\section{Centre-to-edge saturation time from radical recombination: a one-cell model}
\label{app:centre-edge}

Oxygen atoms enter the gap above a wafer at its rim, diffuse inward and recombine on the growing Pt surface. The centre therefore receives fewer atoms than the edge and saturates later. A single diffusion cell gives this delay in closed form. Its result agrees with the continuum law through the first power of the recombination probability, and finer division into rings recovers the full law.

\subsection{Premises and the general statement}

The wafer has radius $R$ and lies below a parallel plate at distance $H$. The gas has uniform temperature $T$, and the O atoms have diffusion coefficient $D$, mass $m$ and mean speed $v=\sqrt{8k_{\mathrm B}T/(\pi m)}$. Their density at the rim is held at $n_R$. An atom that strikes the wafer is lost with probability $\gamma\ll1$, independent of position and coverage; the upper plate and the gas phase cause no loss. The impact flux is $nv/4$, so the loss per wafer area is $\gamma nv/4$.

For $H\ll L$, with $L$ defined below, the density is taken as uniform across the gap. The steady balance for a ring of height $H$ is then
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)=\frac{n}{L^2},
\qquad
L=\sqrt{\frac{4DH}{\gamma v}} .
\label{eq:balance}
\end{equation}
The solution that is finite at $r=0$ and equals $n_R$ at the rim is $n(r)=n_R\,I_0(r/L)/I_0(R/L)$, where $I_0$ is the modified Bessel function of the first kind and order zero.

Let $\theta$ be the fraction of surface sites already cleared of ligands, $N_{\mathrm s}$ the number of sites per area and $s$ the probability that an impact on an uncleared site clears it. One reactive impact clears one site. With $s\ll\gamma$, the atoms used in this reaction are left out of the radical balance. Then
\begin{equation}
\frac{d\theta}{dt}=\frac{s v n(r)}{4N_{\mathrm s}}(1-\theta),
\qquad
t(r)=\frac{4N_{\mathrm s}}{s v n(r)}\ln\frac{1}{1-\theta_*},
\label{eq:time}
\end{equation}
where $t(r)$ is the time at which an initially uncleared surface reaches the chosen fraction $\theta_*$. The saturation time is inversely proportional to the local density, and the ratio of two such times is independent of $s$, $N_{\mathrm s}$ and $\theta_*$:
\begin{equation}
\frac{t_{\mathrm{centre}}}{t_{\mathrm{edge}}}=\frac{n_R}{n(0)}=I_0(x),
\qquad x=\frac{R}{L}.
\label{eq:general}
\end{equation}

\subsection{One cell}

The smallest model has one unknown, the density $n_0$ in a central cell of radius $R/2$. The second node is the rim, where the density is $n_R$. The distance between the nodes is $R$, and the side wall of the cell has area $2\pi(R/2)H=\pi RH$. The diffusive inflow is therefore $\pi RH\,D(n_R-n_0)/R$. Setting it equal to the loss on the wafer area $\pi R^2/4$ gives
\begin{equation}
\pi DH\,(n_R-n_0)=\frac{\pi R^2}{4}\,\frac{\gamma v}{4}\,n_0 .
\label{eq:onecell}
\end{equation}
Because $t\propto1/n$, the ratio of saturation times is
\begin{equation}
\rho_1=\frac{n_R}{n_0}=1+\frac{\gamma vR^2}{16DH}=1+\frac{x^2}{4}.
\label{eq:rho1}
\end{equation}
The continuum ratio has the series
\begin{equation}
I_0(x)=\sum_{k=0}^{\infty}\frac{(x/2)^{2k}}{(k!)^2}
=1+\frac{x^2}{4}+\frac{x^4}{64}+\cdots .
\label{eq:series}
\end{equation}
The cell reproduces the first two terms. Since $x^2\propto\gamma$, these are the terms of order zero and one in the loss probability. All further terms are positive, so $\rho_1$ is a lower bound to $I_0(x)$ for $x>0$.

The agreement at first order has a direct cause. To this order the loss acts on a uniform density, and the profile is a parabola in $r$. The difference quotient of a parabola between $0$ and $R$ equals its slope at $R/2$, which is where the cell evaluates the flux.

\subsection{Two cells and the approach to the continuum}

For $N$ cells the nodes lie at $r_j=jR/N$, and the cell walls lie midway between them. With $\kappa=x^2/N^2$ and $f_j=n_j/n_0$, the balances are
\begin{align}
\tfrac12(f_1-f_0)&=\tfrac{\kappa}{8}f_0,
\label{eq:first}\\
\left(j+\tfrac12\right)(f_{j+1}-f_j)-\left(j-\tfrac12\right)(f_j-f_{j-1})&=\kappa j f_j,
\qquad 1\le j\le N-1 .
\label{eq:rings}
\end{align}
The time ratio is $\rho_N=f_N$. For $N=2$, Eq.~\eqref{eq:first} gives $f_1=1+\kappa/4$. Equation~\eqref{eq:rings} with $j=1$ then gives $f_2=1+\kappa+\kappa^2/6$. Inserting $\kappa=x^2/4$ yields
\begin{equation}
\rho_2=1+\frac{x^2}{4}+\frac{x^4}{96}.
\label{eq:rho2}
\end{equation}
The quartic coefficient lies between the value $0$ of one cell and the value $1/64$ of the continuum. Hence $\rho_1<\rho_2<I_0(x)$ for $x>0$.

The one-cell and two-cell ratios $\rho_1$ and $\rho_2$ are compared with the continuum ratio $I_0(x)$ as functions of $x=R/L$, the only parameter on which they depend. The three curves merge at small $x$ and separate as $x$ grows, with two cells staying closer to the continuum than one. The vertical line marks $x=$ 2.21, the value for the model Pt process treated below.

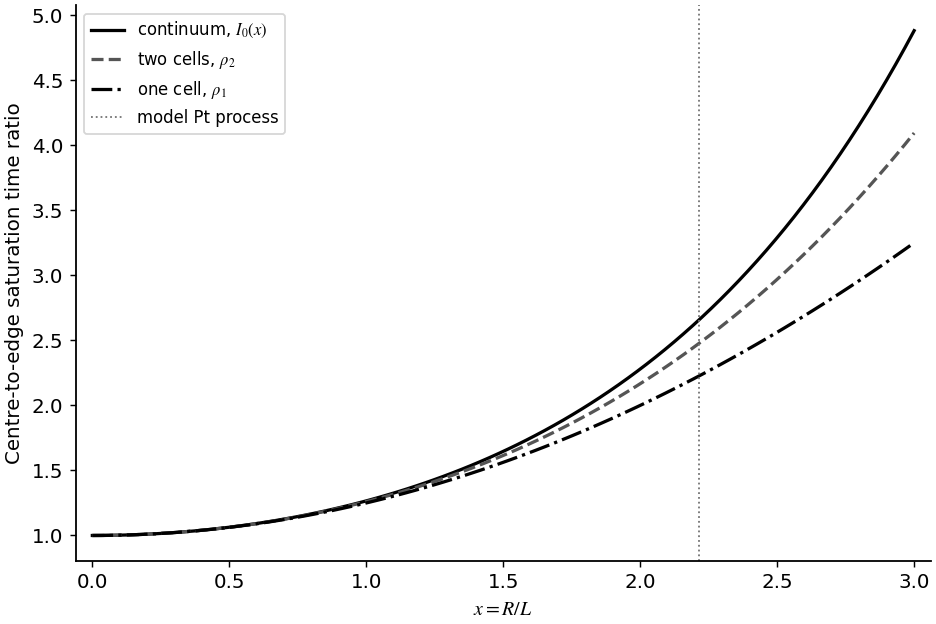

For general $N$, adding the balances from the centre to cell $j$ gives
\begin{equation}
\left(j+\tfrac12\right)(f_{j+1}-f_j)=\kappa\left(\frac{f_0}{8}+\sum_{i=1}^{j}i f_i\right).
\label{eq:summed}
\end{equation}
At first order in $\kappa$ all $f_i$ on the right equal 1, and the bracket is $(j+\tfrac12)^2/2$. The steps are $\kappa(j+\tfrac12)/2$, and their sum is $\kappa N^2/4=x^2/4$. The quadratic term is thus the same for every $N$.

At higher orders, let $N\to\infty$ at fixed $u=j/N$. The sums become integrals, and the term $c_k(u)$ of order $x^{2k}$ obeys
\begin{equation}
u\frac{dc_k}{du}=x^2\int_0^u w\,c_{k-1}(w)\,dw,
\qquad
c_k(u)=\frac{(xu/2)^{2k}}{(k!)^2}.
\label{eq:iterated}
\end{equation}
At $u=1$ these are the terms of Eq.~\eqref{eq:series}. The order-by-order limit may be summed for the following reason. Equation~\eqref{eq:summed} has non-negative coefficients, so each coefficient of $f_{j+1}$ is at most that of $[1+\kappa(j+\tfrac12)/2]f_j$. Each coefficient of $\rho_N$ in powers of $x^2$ is consequently at most that of $\exp(x^2/4)$, whose series converges. Dominated convergence then gives $\rho_N\to I_0(x)$.

\subsection{Numbers for a model Pt process}

The wafer diameter is 300 mm, the gap is 20 mm, the temperature is 573 K and the O mass is 16 amu. The diffusion coefficient 0.05 m$^2$/s and the recombination probability 0.001 are assumed parameters. The ratios below are therefore results of this model and are not measured properties of Pt. The mean speed is 871 m/s, the decay length is $L=$ 67.8 mm, and $x=$ 2.21.

For absolute times, the partial pressure of O at the rim is 4 Pa, which sets $n_R$ through the ideal gas law. The ratio $s/\gamma=$ 0.02 and the site density 5 nm$^{-2}$ are assumed. The target is $\theta_*=$ 0.95. Equation~\eqref{eq:time} then gives an edge time of 6.80 s. Table~\ref{tab:cells} lists the centre times; the rows for four and eight cells come from direct solution of Eqs.~\eqref{eq:first} and \eqref{eq:rings}.

\begin{table}[h]
\centering
\caption{Centre-to-edge ratio and centre saturation time in the model process. The last column is the shortfall of the ratio relative to $I_0(x)$.}
\label{tab:cells}
\begin{tabular}{lccc}
\hline
Model & Ratio & Centre time (s) & Shortfall (\%) \\
\hline
One cell & 2.22 & 15.1 & 16.2 \\
Two cells & 2.47 & 16.8 & 6.78 \\
Four cells & 2.60 & 17.7 & 2.08 \\
Eight cells & 2.64 & 18.0 & 0.555 \\
Continuum, $I_0(x)$ & 2.65 & 18.1 & 0 \\
\hline
\end{tabular}
\end{table}

The one-cell formula can also be solved for the recombination probability that a prescribed ratio $\rho$ permits:
\begin{equation}
\gamma_1=\frac{16DH(\rho-1)}{vR^2},
\qquad
\gamma_{\mathrm c}=\frac{4DH\,x_\rho^2}{vR^2},
\qquad I_0(x_\rho)=\rho .
\label{eq:design}
\end{equation}
Here $\gamma_{\mathrm c}$ is the continuum value. For $\rho=$ 1.5, the cell gives $10^4\gamma_1=$ 4.08 and the continuum gives $10^4\gamma_{\mathrm c}=$ 3.65. Because $\rho_1<I_0$, the cell overestimates the permitted probability.

\subsection{Size of the omitted terms}

\paragraph{Atoms used by the ligand reaction.} In the central cell the total loss probability becomes $\gamma+s(1-\theta)$ when the reaction is retained. With the gas balance still taken as steady at each coverage, $n_R/n_0=1+(x^2/4)[1+(s/\gamma)(1-\theta)]$. Integration of the site equation gives
\begin{equation}
\frac{t_{\mathrm{centre}}}{t_{\mathrm{edge}}}
=1+\frac{x^2}{4}+\frac{x^2}{4}\,\frac{s}{\gamma}\,
\frac{\theta_*}{\ln[1/(1-\theta_*)]} .
\label{eq:consumption}
\end{equation}
The last term is 0.00777 in the model process. It vanishes for $s/\gamma\to0$, in accord with the premise of Eq.~\eqref{eq:time}.

\paragraph{Filling of the gap.} Let the central cell be empty at $t=0$, when the rim density is switched to $n_R$, and let $s\ll\gamma$ again. Dividing the time-dependent form of Eq.~\eqref{eq:onecell} by the cell volume gives
\begin{equation}
\frac{dn_0}{dt}=\frac{4D}{R^2}(n_R-n_0)-\frac{D}{L^2}n_0,
\qquad
\Gamma=\frac{4D}{R^2}+\frac{D}{L^2}.
\label{eq:filling}
\end{equation}
The density approaches its steady value as $1-e^{-\Gamma t}$. The accumulated exposure equals that of a steady density acting for the time $t-(1-e^{-\Gamma t})/\Gamma$. The centre is thus delayed by less than $1/\Gamma=$ 50.6 ms, which is less than one hundredth of the edge time.

\paragraph{Density variation across the gap.} Let $z$ be the height above the wafer. Laplace's equation, with no flux at $z=H$ and the recombination flux at $z=0$, has the solution
\begin{equation}
n(r,z)=C\,I_0(qr)\cos[q(H-z)],
\qquad
qH\tan(qH)=\frac{H^2}{L^2},
\label{eq:mode}
\end{equation}
with $0<qH<\pi/2$. If the rim density has this dependence on $z$, the centre-to-edge time ratio is $I_0(qR)$. Since $\tan y>y$ in this interval, $q<1/L$, and the uniform-gap formula overestimates the ratio. In the model process $I_0(qR)=$ 2.59, which is 2.27\% below $I_0(R/L)$. For $H/L\to0$ at fixed $R/L$, the condition in Eq.~\eqref{eq:mode} gives $qL\to1$, and the ratio returns to Eq.~\eqref{eq:general}.